# Water dose for CF₄ abatement in a nitrogen torch: a two-state model

I want the water fraction that minimises the energy absorbed per CF₄ molecule destroyed. The general statement is this. Let a reagent fraction $w$ multiply the energy cost of a dissociation by $1+bw$, and let a share $w/(w+c)$ of the radicals be captured before they recombine, with $b,c>0$. The cost is then least at $w=\sqrt{c/b}$, where it is $(1+\sqrt{bc})^2$ times the ideal cost. I build both factors from rate equations.

## Premises

1. The microwave discharge is a uniform, steady zone with fixed temperature, gas density $n$ and absorbed power density $P$.
2. The feed holds the mole fractions inside the zone at $x$ for CF₄, $w$ for water and $1-x-w$ for nitrogen, so $0<w\le 1-x$. Radicals are left out of this count, and final products are removed at once.
3. The electrons absorb all of $P$, and their energy distribution does not depend on $w$. Each loses energy at the rate $L_N$ per unit nitrogen density and $L_W$ per unit water density. It dissociates CF₄ with rate coefficient $k_d$, spending $E_d$ per event, and has no other loss.
4. Carbon has two states: A, which is CF₄, and R, the CF₃ radical. R returns to A at a fixed rate $\gamma$, set by a fluorine reservoir independent of $w$.
5. Water and its fragments capture R irreversibly at the rate $\kappa w$. Capture completes the net reaction CF₄ + 2 H₂O → CO₂ + 4 HF. R has no other exit.

## Electron cooling

With electron density $n_e$, the power balance is

$$P=n_e n\,[(1-x-w)L_N+wL_W+xk_dE_d]=n_e n L_0(1+bw),$$

where

$$L_0=(1-x)L_N+xk_dE_d,\qquad b=\frac{L_W-L_N}{L_0}.$$

For $L_W>L_N$, adding water drains each electron faster, and the same power sustains fewer electrons. The dissociation rate per CF₄ molecule is $\nu=k_dn_e$. With $n_A=xn$, the energy absorbed per dissociation is

$$\frac{P}{\nu n_A}=E_0(1+bw),\qquad E_0=\frac{L_0}{xk_d}.$$

I call $E_0$ the ideal cost: it would apply if water caused no extra cooling and every radical were captured.

## Radical capture

Let $J$ be the net supply of CF₄ per unit volume and time. The steady state obeys

$$\begin{pmatrix}-\nu&\gamma\\ \nu&-(\gamma+\kappa w)\end{pmatrix}\begin{pmatrix}n_A\\ n_R\end{pmatrix}+\begin{pmatrix}J\\0\end{pmatrix}=0.$$

Adding the rows gives $J=\kappa w\,n_R$, so $J$ is also the destruction rate. The second row gives $n_R=\nu n_A/(\gamma+\kappa w)$. Hence

$$J=p\,\nu n_A,\qquad p=\frac{w}{w+c},\qquad c=\frac{\gamma}{\kappa}.$$

Here $p$ is the capture probability of a radical. A molecule is destroyed on its $m$th dissociation with probability $p(1-p)^{m-1}$, so on average it must be broken $1/p=1+c/w$ times.

## The optimum

The energy per molecule destroyed is

$$E(w)=\frac{P}{J}=E_0(1+bw)\left(1+\frac{c}{w}\right).$$

For $b>0$ I put $s=\sqrt{bc}$ and complete the square:

$$\frac{E}{E_0}=(1+s)^2+\left(\sqrt{bw}-\sqrt{c/w}\right)^2.$$

The last term vanishes when $bw=c/w$, which gives

$$\boxed{w_*=\sqrt{c/b},\qquad E_{\min}=E_0\left(1+\sqrt{bc}\right)^2.}$$

At this dose the cooling factor and the number of dissociations per destruction both equal $1+s$.

The optimum is accessible if $b>0$ and $w_*\le 1-x$. Otherwise $dE/dw=E_0(b-c/w^2)$ is negative over the allowed range, and the least cost lies at $w=1-x$.

For a dose $w=uw_*$ the relative excess cost is

$$\frac{E}{E_{\min}}-1=\frac{s}{(1+s)^2}\,\frac{(u-1)^2}{u}.$$

This is unchanged by $u\to1/u$. Since $(1+s)^2\ge4s$, halving or doubling the optimum dose raises the cost by at most $1/8$. The excess stays below a tolerance $\delta$ between

$$u_\pm=h\pm\sqrt{h^2-1},\qquad h=1+\frac{\delta(1+s)^2}{2s}.$$

## Numbers

I take $x$ = 1 %. The following parameters are all assumed, so the results belong to the model.

| Parameter | Assumed value |
|---|---|
| $L_N$ | 2 × 10⁻⁹ eV cm³/s |
| $L_W$ | 2 × 10⁻⁸ eV cm³/s |
| $k_d$ | 2 × 10⁻¹⁰ cm³/s |
| $E_d$ | 12 eV |
| $\gamma$ | 10⁴ s⁻¹ |
| $\kappa$ | 2 × 10⁶ s⁻¹ |
| $P$ | 500 W/cm³ |
| $n$ | 4 × 10¹⁸ cm⁻³ |

They give $b$ = 8.98, $c$ = 0.00500, $s$ = 0.212 and $E_0$ = 1.00 keV. The optimum is $w_*$ = 2.36 %, with $E_{\min}/E_0$ = 1.47. Going from dry gas to this dose lowers $n_e$ from 3.89 × 10¹¹ to 3.21 × 10¹¹ cm⁻³.

| $u$ | $w$ (%) | $1+bw$ | $1/p$ | $E$ (keV) |
|---|---|---|---|---|
| 1/4 | 0.590 | 1.05 | 1.85 | 1.95 |
| 1/2 | 1.18 | 1.11 | 1.42 | 1.58 |
| 1 | 2.36 | 1.21 | 1.21 | 1.47 |
| 2 | 4.72 | 1.42 | 1.11 | 1.58 |
| 4 | 9.44 | 1.85 | 1.05 | 1.95 |

The cost stays within 5 % of its minimum for water fractions from 1.32 % to 4.22 %.

## Comparison with the general statement

Under premises 1–5 the model reproduces the general statement with no further approximation, and it identifies the two constants. The coefficient $b$ is the excess electron energy loss of water over the nitrogen it displaces, relative to the loss in the dry mixture. The constant $c$ is the water fraction at which capture and recombination are equally fast.

Both mechanisms are needed. Without the return path ($\gamma=0$), the carbon scheme reduces to a single decaying state, and the cost $E_0(1+bw)$ rises with dose. Without excess cooling ($L_W=L_N$), the cost $E_0(1+c/w)$ falls with dose. With both present, the minimum lies inside the range when $\sqrt{c/b}<1-x$.

Switching off each mechanism in turn gives the two limiting costs, plotted here with the full cost $E(w)$ for $x$ = 1 % and the assumed parameters. They cross at $w_*$ = 2.36 %, where the full cost has its minimum of 1.47 keV. On the logarithmic axis $E(w)$ is symmetric about this dose, rising through recombination at lower $w$ and through electron cooling at higher $w$.

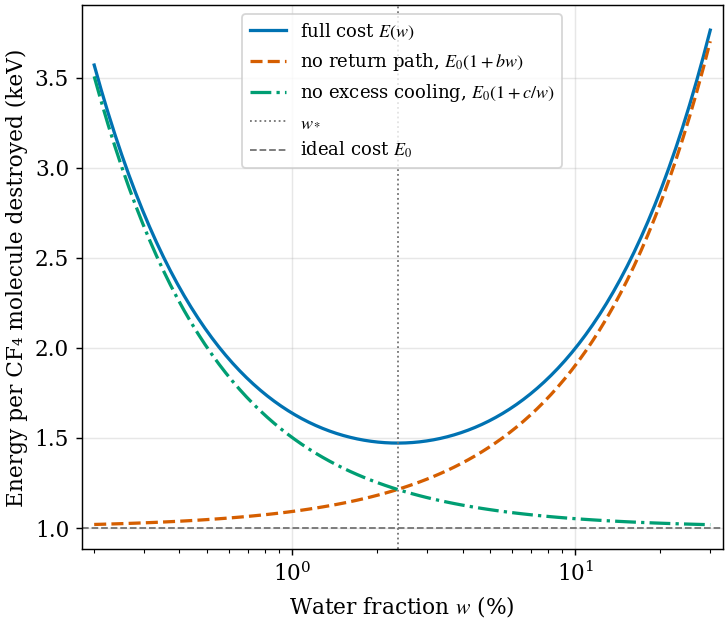

